# Orowan law for biaxial relaxation by threading arms

**Lecturer:** A Si$_{1-x}$Ge$_x$ film with $x$ = 0.3, grown at 550 °C on a thick silicon substrate and then held there at fixed thickness $h$, is modelled with $N$ mobile threading arms per unit area. Each arm runs from the interface to the surface. As it glides sideways at speed $v$, it leaves a misfit line behind at the interface. The lines form two equal arrays at right angles, and the strain relaxed along each in-plane axis grows as

$$\frac{d\varepsilon_p}{dt}=\frac{N\,v\,b\cos\lambda}{2}.$$

**Student:** There are several ways to be wrong by a factor of two there. What does each symbol count?

**Lecturer:** $N$ counts the moving arms of both arrays together. The speed $v$ is measured parallel to the interface, along the misfit line being laid. $b$ is the length of the Burgers vector, and $\lambda$ is the acute angle between the Burgers vector and the in-plane direction perpendicular to that line. The misfit $f>0$ is the fraction by which the free film lattice exceeds the substrate lattice. The relaxed strain $\varepsilon_p$ is the part of $f$ that no longer has to be taken up elastically, so the film's remaining elastic compression is $f-\varepsilon_p$.

**Student:** And the axes?

**Lecturer:** $x$ lies along $[110]$, $y$ along $[\bar110]$ and $z$ along $[001]$, the growth direction. $N_x$ arms per area move along $x$ in either sense, and $N_y$ move along $y$, so $N=N_x+N_y$. Equal arrays mean $N_x=N_y=N/2$.

For the slip geometry, the model takes a Burgers vector $\mathbf b=\tfrac a2[101]$ for an arm moving along $+x$, where $a$ is the cubic lattice parameter. Its length is $b=a/\sqrt2$. Projection on the three axes gives

$$b_x=\frac b2,\qquad b_y=-\frac b2,\qquad b_z=\frac{b}{\sqrt2}.$$

Hence $\cos\lambda=|b_y|/b=1/2$. The glide plane contains both $[110]$ and $[101]$, and their cross product gives its normal, $[1\bar1\bar1]$. The other arms have Burgers vectors related to this one by symmetry, with the sign that relieves the compression.

## First route: count the misfit lines

**Student:** Start with one line. Why should it relax strain across itself and not along itself?

**Lecturer:** Take a strip of the interface of width $W$ along $y$. With no misfit lines, film and substrate have the same number of lattice planes across the strip. The free length of that piece of film is $W(1+f)$, and it is squeezed into $W$. To first order in $f$ the compression is $f$.

Now let $n$ misfit lines parallel to $x$ cross the strip. Each removes a length $b\cos\lambda$ from the film's free length along $y$, because that is the component of its Burgers vector along $y$. The free length becomes $W(1+f)-n\,b\cos\lambda$, so the compression along $y$ is

$$f-\frac{n\,b\cos\lambda}{W}.$$

The relaxed strain along $y$ is therefore $\varepsilon_y=n\,b\cos\lambda/W$.

**Student:** But $\mathbf b$ also has a component along the line. You dropped it.

**Lecturer:** That component displaces the film along $x$ as one moves along $y$. It is a shear displacement, and it changes no free length along $y$. Along $x$ one moves parallel to the line and does not cross it, so no free length changes there either. Lines parallel to $x$ relax $\varepsilon_y$, and lines parallel to $y$ relax $\varepsilon_x$.

**Student:** Your $n$ lines go all the way through the strip. A line that is still being laid stops at its arm. How do you count half a line?

**Lecturer:** By averaging. Take a rectangle of length $L$ along $x$ and width $W$ along $y$. Let $n(x)$ be the number of lines crossed when the rectangle is traversed along $y$ at position $x$. A segment of length $\ell$ adds 1 to $n(x)$ over a range $\ell$ of $x$. Thus

$$\int_0^L n(x)\,dx=\Lambda_x,$$

where $\Lambda_x$ is the total length of all segments parallel to $x$ in the rectangle. The mean of $n$ is $\Lambda_x/L$, and the mean relaxed strain is

$$\varepsilon_y=b\cos\lambda\,\frac{\Lambda_x}{LW}=b\cos\lambda\;\rho_x .$$

Here $\rho_x$ is the line length per unit area of the array parallel to $x$.

**Student:** So the kinetics is in $\rho_x$.

**Lecturer:** Yes. In a time $dt$ an arm moving along $x$ adds a length $v\,dt$ to its line. There are $N_x$ such arms per area, so

$$\frac{d\rho_x}{dt}=N_x v,\qquad \frac{d\varepsilon_y}{dt}=N_x\,v\,b\cos\lambda .$$

The same argument with the axes exchanged gives $d\varepsilon_x/dt=N_y\,v\,b\cos\lambda$. With $N_x=N_y=N/2$,

$$\frac{d\varepsilon_x}{dt}=\frac{d\varepsilon_y}{dt}=\frac{N\,v\,b\cos\lambda}{2}.$$

**Student:** A half-loop has two arms running apart, so its misfit line grows at $2v$. Shouldn't that 2 cancel your half?

**Lecturer:** The two arms are already two entries in $N$. With $m$ expanding half-loops per unit area, $N=2m$, and the law reads $d\varepsilon_p/dt=m\,v\,b\cos\lambda$. The factor $1/2$ in the law for $N$ comes from sharing the arms between two arrays.

## Second route: the work done by a uniform stress

**Student:** I would like a derivation that doesn't count lines at all.

**Lecturer:** Then compare two expressions for the same work. Apply a uniform in-plane compressive stress to the film:

$$\sigma_{xx}=-S_x,\qquad \sigma_{yy}=-S_y,\qquad \text{all other components zero}.$$

This stress is a probe. For a prescribed motion of the arms, the plastic strain is fixed by the geometry of that motion, so $S_x$ and $S_y$ may be chosen independently.

The first expression is macroscopic. When plastic strain grows, a uniform stress does work at the rate $\sigma_{ij}\,\dot\varepsilon^{\,p}_{ij}$ per unit volume. Relaxation of a compressed film is a plastic contraction, so $\dot\varepsilon^{\,p}_{xx}=-\dot\varepsilon_x$ and $\dot\varepsilon^{\,p}_{yy}=-\dot\varepsilon_y$. Per unit area of a film of thickness $h$ the power is

$$P=h\,(S_x\dot\varepsilon_x+S_y\dot\varepsilon_y).$$

**Student:** Is this $\varepsilon_p$ the same quantity as before?

**Lecturer:** It is. Measured from the free film lattice, the thick substrate holds the film's total in-plane strain at $-f$. The elastic strain is the total minus the plastic part, $-f-(-\varepsilon_p)=-(f-\varepsilon_p)$. That is the same remaining compression as in the definition.

The second expression is microscopic. The Peach–Koehler force on a line element $d\mathbf s$ is

$$d\mathbf F=(\boldsymbol\sigma\mathbf b)\times d\mathbf s ,$$

with the signs of $\mathbf b$ and of the line direction chosen so that this form holds. Let $d\mathbf s$ point from the interface towards the surface. For the arm moving along $+x$, the component that does work is

$$dF_x=(\boldsymbol\sigma\mathbf b)_y\,ds_z-(\boldsymbol\sigma\mathbf b)_z\,ds_y .$$

The stress has no $z$ components, so $(\boldsymbol\sigma\mathbf b)_z=0$. The other factor is $(\boldsymbol\sigma\mathbf b)_y=-S_yb_y=S_y\,b\cos\lambda$, because $b_y=-b\cos\lambda$. Summing over the whole arm,

$$F_x=S_y\,b\cos\lambda\int ds_z=S_y\,b\cos\lambda\;h .$$

**Student:** You never said how the arm is inclined, or whether it is straight.

**Lecturer:** The integral of $ds_z$ is the height difference between the two ends of the arm. It equals $h$ for a straight arm and for a curved one.

**Student:** I expected a Schmid factor, $\cos\lambda\cos\phi$, with $\phi$ the angle between the glide-plane normal and the stress axis. Where did $\cos\phi$ go?

**Lecturer:** Take a straight arm along the steepest line of the glide plane. The resolved shear stress is $S_y\cos\lambda\cos\phi$, and the force per length is $b$ times that. The normal makes the angle $\phi$ with $y$, so the plane rises from the interface at the angle $90^\circ-\phi$. The arm then has length $h/\cos\phi$, and the product is

$$S_y\,b\cos\lambda\cos\phi\;\frac{h}{\cos\phi}=S_y\,b\cos\lambda\;h .$$

The inclination lowers the force per length and lengthens the arm by the same factor.

**Student:** And an arm moving along $-x$?

**Lecturer:** Consider the other end of the same half-loop. Followed continuously, its line direction runs from the surface down to the interface, with the same $\mathbf b$. The integral of $ds_z$ is now $-h$, so the force points along $-x$, as the motion does. The power is again $S_y\,b\cos\lambda\,h\,v$. The misfit segments are at rest and contribute no power.

For an arm moving along $y$, a rotation by a quarter turn about $z$ replaces $S_y$ by $S_x$. The power per unit area is

$$P=h\,v\,b\cos\lambda\,(N_xS_y+N_yS_x).$$

Both expressions for $P$ must agree for every choice of $S_x$ and $S_y$. Comparing the coefficients gives

$$\dot\varepsilon_y=N_x\,v\,b\cos\lambda,\qquad \dot\varepsilon_x=N_y\,v\,b\cos\lambda ,$$

and for equal arrays each rate is $N\,v\,b\cos\lambda/2$.

**Student:** The real film has $S_x=S_y$. Haven't you gained information by inventing an unequal stress?

**Lecturer:** With $S_x=S_y$ the comparison gives the sum, $\dot\varepsilon_x+\dot\varepsilon_y=N\,v\,b\cos\lambda$. If the arrays are equal, symmetry makes the two rates equal and each is half the sum. The unequal probe also covers unequal arrays.

**Student:** Then check it with the film's own stress, which falls as it relaxes.

**Lecturer:** Let the film be elastically isotropic in its plane with biaxial modulus $M$, so that $S=M(f-\varepsilon_p)$. Its uniform strain stores an energy $Mh(f-\varepsilon_p)^2$ per unit area. That energy falls at the rate

$$-\frac{d}{dt}\left[Mh(f-\varepsilon_p)^2\right]=2hS\,\frac{d\varepsilon_p}{dt}.$$

The uniform stress delivers $N\,S\,b\cos\lambda\,h\,v$ to the arms. Setting the two equal gives $d\varepsilon_p/dt=N\,v\,b\cos\lambda/2$. The 2 in the denominator is now the number of in-plane axes along which the stress does work.

## What each route assumes

**Student:** So which premises belong to which route?

**Lecturer:** Both share these:

- Strains are small enough to be added to first order.
- The substrate is thick and fixes the in-plane size of the film.
- Every counted arm moves at $v$ along one of the two axes and extends a line that relieves the misfit.
- All arms have the same $b\cos\lambda$.
- The two arrays receive equal numbers of arms.

The first route adds these:

- The misfit lines are straight and parallel to $x$ or $y$.
- The relaxed strain is an average over an area containing many lines.

It uses no stress, no elastic modulus, no film thickness and no shape of the arm.

The second route adds these:

- The probe stress is uniform, with no component acting on planes parallel to the surface.
- The Peach–Koehler force gives the work of that stress on a moving line.
- Each arm spans the full thickness $h$ and moves without changing shape.
- The misfit segments stay at rest.

It uses no count of misfit lines and no spacing between them. The modulus $M$ enters the energy check, not the derivation with the probe stress.

**Student:** What if the arms have different speeds?

**Lecturer:** In both routes the arms contribute separately, so $Nv$ becomes the sum of their speeds per unit area. That is $N$ times the mean speed, provided the two arrays have equal sums. A blocked arm has zero speed and is not counted as mobile.

**Student:** And if the arrays are unequal?

**Lecturer:** Then the two strains differ, but their mean still obeys

$$\frac12\left(\dot\varepsilon_x+\dot\varepsilon_y\right)=\frac{(N_x+N_y)\,v\,b\cos\lambda}{2}=\frac{N\,v\,b\cos\lambda}{2}.$$

This holds when the arms of both arrays share the same $v$ and $b\cos\lambda$.

## Numbers for the model film

**Student:** Put in numbers. Neither $x$ nor the temperature appears in the law.

**Lecturer:** They label the film; the law needs $N$, $v$, $b$ and $\lambda$. Take $N$ = 10⁶ cm$^{-2}$, an assumed lattice parameter $a$ = 0.55 nm and an assumed arm speed $v$ = 200 nm/s at the holding temperature. Then $b$ = 0.389 nm and $b\cos\lambda$ = 0.194 nm. The rate along each axis is

$d\varepsilon_p/dt$ = 1.94 × 10⁻⁷ s$^{-1}$.

With $N$ and $v$ held constant and no relaxation at the start, a relaxed strain of 0.001 takes 5140 s. These are results of the model, since they rest on the assumed $a$ and $v$.

**Student:** If I forgot to share the arms between the arrays?

**Lecturer:** You would predict 2570 s, half the time. The line length exposes the mistake. At this strain the mean spacing in each array is $p=b\cos\lambda/\varepsilon_p$ = 194 nm, so each array needs a line length $1/p$ per unit area. In your shorter time all the arms together lay $1/p$, enough for one array and not for two.

Sharing the arms between the two arrays is compared here with forgetting to share them, as relaxed strain against time for $N$ = 10⁶ cm$^{-2}$, $v$ = 200 nm/s and $b\cos\lambda$ = 0.194 nm. Both lines start at zero, but the one without sharing is twice as steep and reaches the strain of 0.001 in half the time.

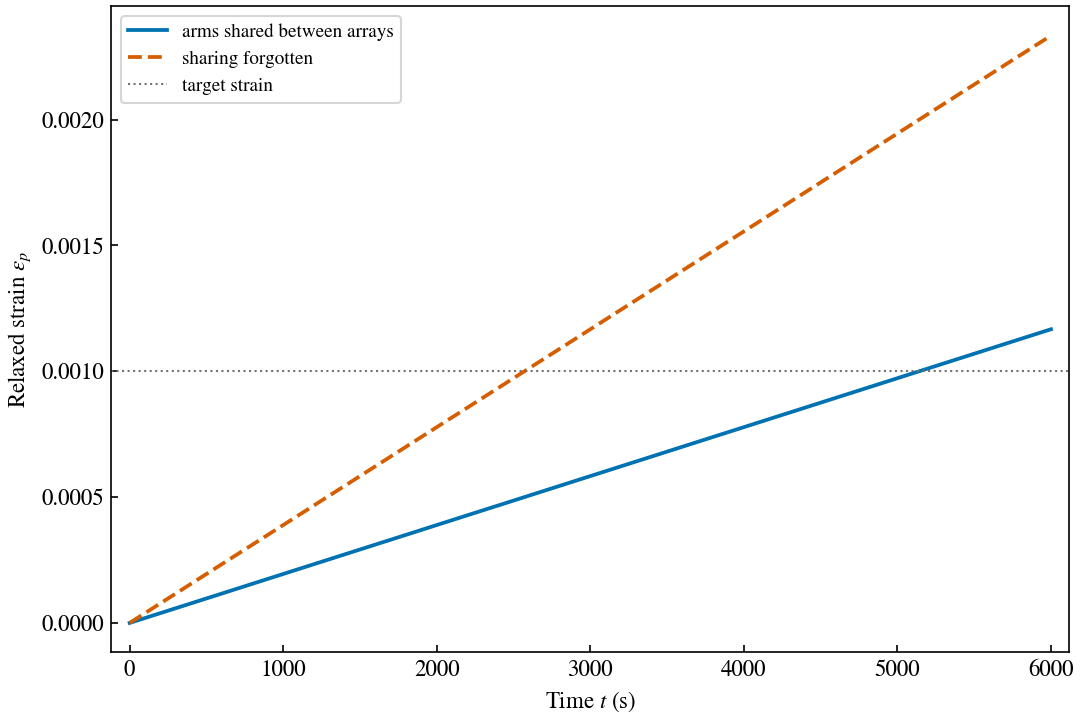

**Student:** How far does each arm have to run?

**Lecturer:** Multiply the time by $v$:

$$d=vt=\frac{2\varepsilon_p}{N\,b\cos\lambda}.$$

The speed cancels. For this film $d$ = 0.103 cm. If every arm runs that far unblocked, the strain is reached; a faster arm shortens the wait and leaves the distance unchanged.